Dear colleague,

The centrifugal barrier of a particle in $d$ dimensions comes out of the angular integrals of its path integral, as a Bessel function attached to each time slice. I derive this for you in five problems and apply it in three more to the two electrons of H⁻, for which $d=6$.

I take a nonrelativistic particle of mass $m$ in flat space of dimension $d\ge2$, with $H=-\hbar^2\nabla^2/2m+V$. I work in imaginary time $\tau>0$, with the kernel $G(\mathbf x,\mathbf x';\tau)=\langle\mathbf x|e^{-\tau H/\hbar}|\mathbf x'\rangle$, and reach real time $T$ by setting $\tau=iT$. For bounded $V$, Trotter's product formula gives

$$G=\lim_{N\to\infty}\int\prod_{j=1}^{N-1}d^dx_j\prod_{j=1}^{N}\left(\frac{m}{2\pi\hbar\epsilon}\right)^{d/2}\exp\left[-\frac{m|\mathbf x_j-\mathbf x_{j-1}|^2}{2\hbar\epsilon}-\frac{\epsilon V(\mathbf x_j)}{\hbar}\right],\tag{1}$$

where $\epsilon=\tau/N$, $\mathbf x_0=\mathbf x'$ and $\mathbf x_N=\mathbf x$.

Write $\mathbf x=r\mathbf n$ with a unit vector $\mathbf n$. The harmonics $Y_{l\sigma}(\mathbf n)$ are the restrictions to the unit sphere of homogeneous harmonic polynomials of degree $l$, and $\sigma$ counts those of equal degree. They are orthonormal with respect to the surface element $d\Omega$, and the angular Laplacian has the eigenvalue $-l(l+d-2)$ on them. Throughout,

$$\nu=l+\frac d2-1 .$$

## Problem 1. One slice on the sphere

*The directions of two neighbouring points enter the kinetic part of (1) through $e^{z\cos\gamma}$, where $\cos\gamma=\mathbf n\cdot\mathbf n'$ and $z=mrr'/\hbar\epsilon$. Expand this factor in harmonics.*

**Solution.** By the Funk–Hecke theorem, a continuous kernel that depends on $\mathbf n\cdot\mathbf n'$ alone is diagonal in the harmonics:

$$e^{z\cos\gamma}=\sum_{l,\sigma}a_l(z)\,Y_{l\sigma}(\mathbf n)Y^*_{l\sigma}(\mathbf n'),\qquad a_l=A\int_{-1}^1e^{zt}P_l(t)(1-t^2)^{(d-3)/2}dt .\tag{2}$$

Here $A=2\pi^{(d-1)/2}/\Gamma(\frac{d-1}2)$ is the area of the unit sphere in $d-1$ dimensions, and $P_l$ is the Gegenbauer polynomial of index $d/2-1$, scaled to $P_l(1)=1$. Its Rodrigues formula reads

$$P_l(t)(1-t^2)^{(d-3)/2}=\frac{(-1)^l\,\Gamma(\frac{d-1}2)}{2^l\,\Gamma(\nu+\frac12)}\frac{d^l}{dt^l}(1-t^2)^{\nu-1/2}.$$

Insert it and integrate by parts $l$ times. The boundary terms vanish, and each step brings down a factor $-z$. What remains is Poisson's integral for the modified Bessel function,

$$I_\nu(z)=\frac{(z/2)^\nu}{\sqrt\pi\,\Gamma(\nu+\frac12)}\int_{-1}^1e^{zt}(1-t^2)^{\nu-1/2}dt .$$

Collecting the constants, you find

$$a_l(z)=(2\pi)^{d/2}z^{1-d/2}I_\nu(z)=\left(\frac{2\pi}{z}\right)^{(d-1)/2}e^z\mu_\nu(z),\tag{3}$$

where the second form defines the **Bessel weight**

$$\mu_\nu(z)=\sqrt{2\pi z}\;e^{-z}I_\nu(z).\tag{4}$$

## Problem 2. The radial path integral

*For a central potential $V(r)$, carry out all the angular integrals in (1).*

**Solution.** The squared step is $r^2+r'^2-2rr'\cos\gamma$. The factor $e^z$ in (3) combines with the first two terms to give a Gaussian in $r-r'$. The factor $(2\pi/z)^{(d-1)/2}$ cancels $d-1$ of the $d$ powers of $\sqrt{m/2\pi\hbar\epsilon}$ and leaves $(rr')^{-(d-1)/2}$. One free slice is therefore

$$(rr')^{-(d-1)/2}\sum_{l,\sigma}k_\nu(r,r';\epsilon)\,Y_{l\sigma}(\mathbf n)Y^*_{l\sigma}(\mathbf n'),$$

with

$$k_\nu(r,r';\epsilon)=\sqrt{\frac m{2\pi\hbar\epsilon}}\;e^{-m(r-r')^2/2\hbar\epsilon}\,\mu_\nu\!\left(\frac{mrr'}{\hbar\epsilon}\right).\tag{5}$$

Each interior point belongs to two slices. Their two factors $r_j^{-(d-1)/2}$ cancel the power in the volume element $r_j^{d-1}dr_j\,d\Omega_j$. Since $V$ does not depend on direction, the integral over $d\Omega_j$ is an orthonormality integral, which forces the same $l$ and $\sigma$ on both slices. A single pair of labels thus runs along the whole chain:

$$G=(rr')^{-(d-1)/2}\sum_{l,\sigma}G_l(r,r';\tau)\,Y_{l\sigma}(\mathbf n)Y^*_{l\sigma}(\mathbf n'),$$

$$G_l=\lim_{N\to\infty}\int_0^\infty\prod_{j=1}^{N-1}dr_j\prod_{j=1}^Nk_\nu(r_j,r_{j-1};\epsilon)\,e^{-\epsilon V(r_j)/\hbar}.\tag{6}$$

This is a one-dimensional path integral on the half line, with one Bessel weight in each slice. It propagates the reduced function $u(r)$ defined by $\psi=r^{-(d-1)/2}u(r)Y_{l\sigma}$, whose norm is $\int|u|^2dr$. The dimension and the angular momentum enter through $\nu$ alone. For the same $V(r)$ and $l\ge1$, the pairs $(d,l)$ and $(d+2,l-1)$ therefore have the same radial kernel.

## Problem 3. The free radial kernel

*Evaluate (6) for $V=0$ and continue the result to real time.*

**Solution.** Insert (4) into (5) to get

$$k_\nu(r,r';\tau)=\frac{m\sqrt{rr'}}{\hbar\tau}\exp\left[-\frac{m(r^2+r'^2)}{2\hbar\tau}\right]I_\nu\!\left(\frac{mrr'}{\hbar\tau}\right).\tag{7}$$

To join two slices you need Weber's integral, valid for $p>0$ and $\nu>-1$:

$$\int_0^\infty s\,e^{-ps^2}I_\nu(as)I_\nu(bs)\,ds=\frac1{2p}\exp\left(\frac{a^2+b^2}{4p}\right)I_\nu\!\left(\frac{ab}{2p}\right).$$

Set $m=\hbar=1$ for this step. For slices of durations $\tau_1$ and $\tau_2$ with sum $\tau$, the parameters are $p=\tau/2\tau_1\tau_2$, $a=r/\tau_1$ and $b=r'/\tau_2$. The prefactor becomes $\sqrt{rr'}/(2p\tau_1\tau_2)=\sqrt{rr'}/\tau$, and the Bessel argument becomes $rr'/\tau$. The coefficient of $r^2$ in the exponent is $-1/2\tau_1+\tau_2/2\tau_1\tau=-1/2\tau$, and that of $r'^2$ is the same by symmetry. Hence

$$\int_0^\infty k_\nu(r,s;\tau_1)\,k_\nu(s,r';\tau_2)\,ds=k_\nu(r,r';\tau_1+\tau_2).$$

By induction the free integral (6) equals (7) for every $N$, before any limit is taken.

Expression (7) is analytic for $\operatorname{Re}\tau>0$. Its boundary value at $\tau=iT$, with $T>0$, is the real-time radial kernel

$$k_\nu(r,r';iT)=\frac{m\sqrt{rr'}}{i\hbar T}\exp\left[\frac{im(r^2+r'^2)}{2\hbar T}\right]I_\nu\!\left(\frac{mrr'}{i\hbar T}\right).\tag{8}$$

The continuation selects the principal branch, on which $I_\nu(-iw)=e^{-i\pi\nu/2}J_\nu(w)$ for $w>0$.

## Problem 4. The centrifugal term

*Show that for short slices the weight acts as a potential. Confirm this on the finite-time kernel, and find what the weight prescribes at the origin.*

**Solution.** Put $g=\nu^2-\frac14$. Bessel's equation, rewritten for the function (4), is

$$\mu_\nu''+2\mu_\nu'=\frac g{z^2}\,\mu_\nu .\tag{9}$$

For large positive $z$, Laplace's method applied to Poisson's integral at $t=1$ gives an asymptotic series $\mu_\nu\sim\sum_nb_nz^{-n}$ with $b_0=1$. Equation (9) then yields the recursion

$$b_{n+1}=\frac{n(n+1)-g}{2(n+1)}\,b_n ,$$

so that $b_1=-g/2$ and $b_2=g(g-2)/8$. Taking the logarithm,

$$\ln\mu_\nu(z)=-\frac g{2z}-\frac g{4z^2}+O(z^{-3}).\tag{10}$$

In slice $j$ we have $1/z=\hbar\epsilon/mr_jr_{j-1}$. On a continuous path that stays away from the origin, the first term of (10) is of order $\epsilon$, and its $N$ contributions form a Riemann sum. The remaining terms are of order $\epsilon^2$, so their sum vanishes as $N\to\infty$. The product of the weights tends to $\exp[-\int V_{\rm cf}\,d\tau/\hbar]$, with

$$V_{\rm cf}(r)=\frac{\hbar^2(\nu^2-\frac14)}{2mr^2}.\tag{11}$$

You can confirm this without restricting the paths. With $m=\hbar=1$, write (5) for a duration $\tau$ as $k_\nu=f\mu_\nu(rr'/\tau)$, where the Gaussian $f$ obeys $\partial_\tau f=\frac12\partial_r^2f$. Differentiation and (9) give

$$\left(\partial_\tau-\tfrac12\partial_r^2\right)k_\nu=-\frac{r'^2}{2\tau^2}\,f\,(\mu_\nu''+2\mu_\nu')=-\frac g{2r^2}\,k_\nu .$$

With the units restored, the kernel satisfies

$$-\hbar\,\partial_\tau k_\nu=\left[-\frac{\hbar^2}{2m}\partial_r^2+V_{\rm cf}(r)\right]k_\nu\qquad(r>0).$$

At small $z$ the weight is proportional to $z^{\nu+1/2}$, so $k_\nu\propto r^{\nu+1/2}$ near the origin. The differential equation admits both $r^{\nu+1/2}$ and $r^{-\nu+1/2}$ for $\nu>0$, and the weight selects the first. It thus carries a boundary condition as well as a potential.

Take $d=3$ and $l=0$ to see the difference. Then $\nu=\frac12$, the potential (11) vanishes, and so does every $b_n$ beyond $b_0$. Yet the weight is $\mu_{1/2}=1-e^{-2z}$, and (5) becomes a Gaussian in $r-r'$ minus the same Gaussian in $r+r'$. The subtracted image makes the kernel vanish at $r=0$. For imaginary $z$ the term $e^{-2z}$ has modulus one, which is why I take the asymptotic series in imaginary time.

## Problem 5. Where the barrier comes from at zero angular momentum

*From the definition of $\nu$,*

$$\nu^2-\tfrac14=l(l+d-2)+\tfrac14(d-1)(d-3).\tag{12}$$

*Trace both terms to the angular integral of a single slice.*

**Solution.** Equations (2) and (3), with $t=\cos\gamma$, give

$$\mu_\nu(z)=\left(\frac z{2\pi}\right)^{(d-1)/2}A\int_0^\pi P_l(\cos\gamma)\,\sin^{d-2}\!\gamma\;e^{-z(1-\cos\gamma)}\,d\gamma .$$

At leading order in $1/z$ this is a normalised Gaussian integral over a flat space of $d-1$ dimensions, with $\gamma$ as the radius. Its moments are $\langle\gamma^2\rangle=(d-1)/z$ and $\langle\gamma^4\rangle=(d^2-1)/z^2$. Three corrections appear at order $1/z$.

1. The eigenvalue equation of the angular Laplacian at the pole gives $P_l=1-l(l+d-2)\gamma^2/[2(d-1)]+\dots$, which contributes $-l(l+d-2)/2z$.
2. The measure contains $(\sin\gamma/\gamma)^{d-2}=1-(d-2)\gamma^2/6+\dots$, which contributes $-(d-1)(d-2)/6z$.
3. The exponent contains the quartic term $+z\gamma^4/24$, which contributes $+(d^2-1)/24z$.

The last two add up to $-(d-1)(d-3)/8z$. The total is $-g/2z$ with $g$ given by (12), in agreement with (10).

The barrier at $l=0$ therefore comes from the measure on the sphere together with the quartic term of the action. If you replaced $1-\cos\gamma$ by $\gamma^2/2$ and kept the measure, the potential would come out too high by $\hbar^2(d^2-1)/24mr^2$, however short you made the slices.

## Problem 6. Two electrons as one particle in six dimensions

*Take two nonrelativistic electrons with Coulomb forces and a fixed point nucleus of charge $Z$. Find the Bessel weights and the equations of the hyperradial motion.*

**Solution.** From here on I use atomic units, with lengths in Bohr radii $a_0$ and energies in hartrees $E_{\rm h}$. Join the two position vectors into $\mathbf x=(\mathbf r_1,\mathbf r_2)$. The masses are equal, so the kinetic energy is $-\frac12\nabla^2$ in $d=6$. Define the hyperradius $R$ and the hyperangle $\alpha$ by

$$r_1=R\cos\alpha,\qquad r_2=R\sin\alpha,\qquad0\le\alpha\le\pi/2 .$$

The surface element is $d\Omega=\sin^2\!\alpha\cos^2\!\alpha\,d\alpha\,d\Omega_1d\Omega_2$, where $d\Omega_1$ and $d\Omega_2$ refer to the directions of the two electrons. I write $K$ for the degree $l$ of the harmonics. Then $\nu=K+2$, and (11) becomes

$$V_{\rm cf}=\frac{(K+\frac32)(K+\frac52)}{2R^2}.$$

Even the channel $K=0$ has a barrier, $15/8R^2$. Its weight $\mu_2(z)$ is 0.331 at $z$ = 2, where the centrifugal factor $e^{-15/8z}$ is 0.392. At $z$ = 20 the two are 0.908 and 0.911.

Each weight $\mu_\nu(z)$ merges with its centrifugal factor $e^{-g/2z}$ as $z=RR'/\epsilon$ grows, that is, as the slice becomes short at fixed radii. The plot shows this for $K=0$, where $\nu=2$, and for $K=4$, where $\nu=6$. Both weights suppress slices near the origin, and the suppression reaches to larger $z$ in the channel with the higher barrier.

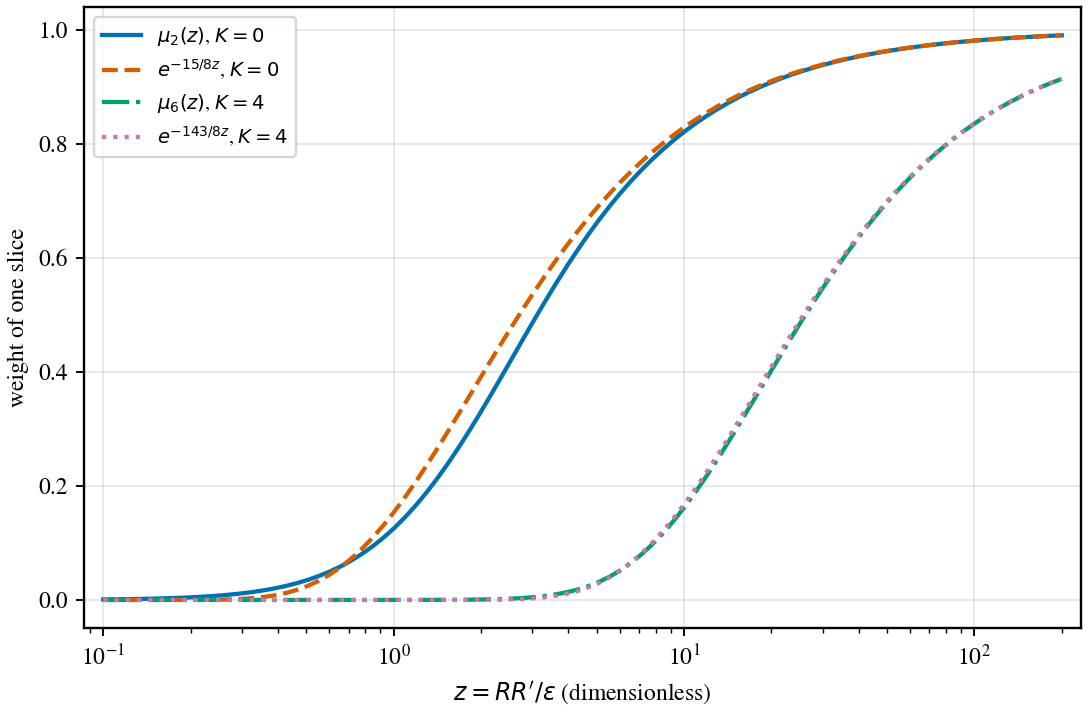

With $\theta$ the angle between $\mathbf r_1$ and $\mathbf r_2$, the potential is

$$V=-\frac{C(\mathbf n)}R,\qquad C=\frac Z{\cos\alpha}+\frac Z{\sin\alpha}-\frac1{\sqrt{1-\sin2\alpha\cos\theta}} .$$

It is unbounded, and the slice factor $e^{\epsilon Z/r_1}$ is not integrable at $r_1=0$. I therefore define the path integral by capping each inverse distance, taking $N\to\infty$, and removing the cap afterwards.

The potential also depends on direction, so the angular integrals no longer force one label on the whole chain. Let $a$ and $b$ stand for pairs $(K,\sigma)$. The expansion of the free slice is unchanged, and each slice of (6) becomes a matrix,

$$k_{K_b+2}(R_j,R_{j-1};\epsilon)\int Y_a^*\,e^{-\epsilon V(R_j\mathbf n)}\,Y_b\,d\Omega .$$

A path carries the Bessel weight of its current channel, and the potential transfers it between channels. To first order in $\epsilon$ the angular integral is $\delta_{ab}-\epsilon V_{ab}$. Combining this with Problem 4, you obtain for a stationary state $\psi=R^{-5/2}\sum_au_a(R)Y_a$ the equations

$$\left[-\frac12\frac{d^2}{dR^2}+\frac{(K_a+2)^2-\frac14}{2R^2}\right]u_a-\frac1R\sum_bC_{ab}u_b=Eu_a,\tag{13}$$

where $C_{ab}=\int Y_a^*CY_b\,d\Omega$. Keeping a finite set of channels in every slice restricts $H$ to the subspace they span. By the Rayleigh–Ritz principle, the lowest energy in that subspace is an upper bound on the ground-state energy.

## Problem 7. The lowest channel of H⁻

*Set $Z=1$. Find the couplings among the spin-singlet channels that depend on $\alpha$ alone, and solve the hyperradial motion with $K=0$ kept by itself.*

**Solution.** On functions of the two lengths $r_1$ and $r_2$, the six-dimensional Laplacian acts as

$$\nabla^2\psi=\frac1{r_1r_2}\left(\partial_{r_1}^2+\partial_{r_2}^2\right)(r_1r_2\psi).$$

For even $K$, the quotient $\operatorname{Im}(r_1+ir_2)^{K+2}/r_1r_2$ is a polynomial in $r_1^2$ and $r_2^2$ of degree $K$ in the coordinates. It is harmonic because its numerator is harmonic in the $(r_1,r_2)$ plane. A singlet needs a spatial function that is even under the exchange $\alpha\to\pi/2-\alpha$, and this selects $K=4n$ with $n=0,1,2,\dots$ The normalised harmonics are

$$Y_n=\pi^{-3/2}\,\frac{\sin[(4n+2)\alpha]}{\sin2\alpha},\qquad\nu=4n+2 .$$

Between these functions $1/r_{12}$ enters through its average over the electron directions, which is $1/\max(r_1,r_2)$ by the shell theorem. For $Z=1$ this cancels the attraction of the outer electron to the nucleus. The averaged $C$ is then $1/\sin\alpha$ for $\alpha<\pi/4$, and the other half of the range contributes equally:

$$C_{nn'}=\frac8\pi\int_0^{\pi/4}\frac{\sin[(4n+2)\alpha]\,\sin[(4n'+2)\alpha]}{\sin\alpha}\,d\alpha .$$

The integrand equals the sum of $\sin[(4p+1)\alpha]+\sin[(4p+3)\alpha]$ over $p$ from $|n-n'|$ to $n+n'$, as you can check by multiplying with $2\sin\alpha$ and letting the sum telescope. Integrating term by term,

$$C_{nn'}=\frac8\pi\sum_{p=|n-n'|}^{n+n'}\left[\frac{1-(-1)^p/\sqrt2}{4p+1}+\frac{1+(-1)^p/\sqrt2}{4p+3}\right].\tag{14}$$

In particular $C_{00}=\frac{16}{3\pi}\left(2-\frac1{\sqrt2}\right)$, which is 2.195.

With one channel kept, (13) is a Coulomb problem of charge $C_{00}$ with the barrier (11). The weight prescribes the power at the origin, so try $u=R^{\nu+1/2}e^{-\kappa R}$. The terms in $1/R^2$ cancel, and those in $1/R$ cancel if $\kappa=C_{00}/(\nu+\frac12)$. This function has no node and is therefore the lowest state, with $E=-\kappa^2/2$. For $\nu=2$,

$$E_0=-\frac{2}{25}\,C_{00}^2 .$$

The energy is -0.3854 $E_{\rm h}$. The hyperradial density $u^2$ peaks at $R=25/4C_{00}$, which is 2.85 $a_0$ or 0.151 nm.

Suppose you kept just the term $l(l+d-2)$ of (12), so that the channel $K=0$ had no barrier, and required $u(0)=0$. That amounts to $\nu=\frac12$ and gives $-C_{00}^2/2$, or −2.41 $E_{\rm h}$. But the electron repulsion is positive, and without it the ground state has twice the hydrogen energy, $-1\,E_{\rm h}$. No state of H⁻ can lie below that value, so the calculation without the barrier violates a lower bound on the spectrum.

## Problem 8. Binding from coupled channels

*Decide whether this model of H⁻ has a state below the threshold for losing an electron.*

**Solution.** By the Hunziker–van Winter–Zhislin theorem for Coulomb systems, the continuum begins at the ground-state energy of the hydrogen atom, $-\frac12E_{\rm h}$. The upper bound $E_0$ lies above this threshold, so the lowest channel leaves the question open.

Keep the channels $n=0,\dots,M-1$ of Problem 7, and expand each $u_n$ in the six functions $R^{5/2+j}e^{-\beta R}$ with $j=0,\dots,5$, each normalised to one. I use an assumed scale $\beta$ = 0.7 $a_0^{-1}$. These trial functions have finite kinetic energy in every channel, so any positive $\beta$ gives an upper bound.

All the radial integrals are gamma functions. With $s=i+j$, the overlap and the matrices of $1/R$ and $1/R^2$ are

$$S_{ij}=\frac{\Gamma(s+6)}{\sqrt{\Gamma(2i+6)\Gamma(2j+6)}},\qquad U_{ij}=\frac{2\beta S_{ij}}{s+5},\qquad Q_{ij}=\frac{4\beta^2S_{ij}}{(s+5)(s+4)} .$$

After one integration by parts, the matrix of $-\frac12d^2/dR^2$ is

$$D_{ij}=\tfrac12\left[(i+\tfrac52)(j+\tfrac52)\,Q_{ij}-\beta^2S_{ij}\right].$$

Equation (13) becomes a generalised eigenvalue problem with the overlap $\delta_{nn'}S_{ij}$ and the Hamiltonian

$$H_{ni,n'j}=\delta_{nn'}\left[D_{ij}+\frac{(4n+2)^2-\frac14}{2}\,Q_{ij}\right]-C_{nn'}U_{ij}.$$

Each diagonal block contains the barrier from its own Bessel weight, and the couplings are those of (14). The lowest eigenvalues are:

| Channels $M$ | Largest $K$ | Upper bound in $E_{\rm h}$ |
|---|---|---|
| 1 | 0 | -0.3854 |
| 2 | 4 | -0.4612 |
| 4 | 12 | -0.4956 |
| 10 | 36 | -0.5112 |

The first row reproduces the closed form $E_0$. Each enlargement lowers the bound, and with ten channels it lies below $-\frac12E_{\rm h}$. For a fixed nucleus and nonrelativistic Coulomb forces, H⁻ therefore has a bound singlet state. The distance of the last row from the threshold, 0.304 eV, is a lower bound on the energy you must supply to detach an electron from its ground state.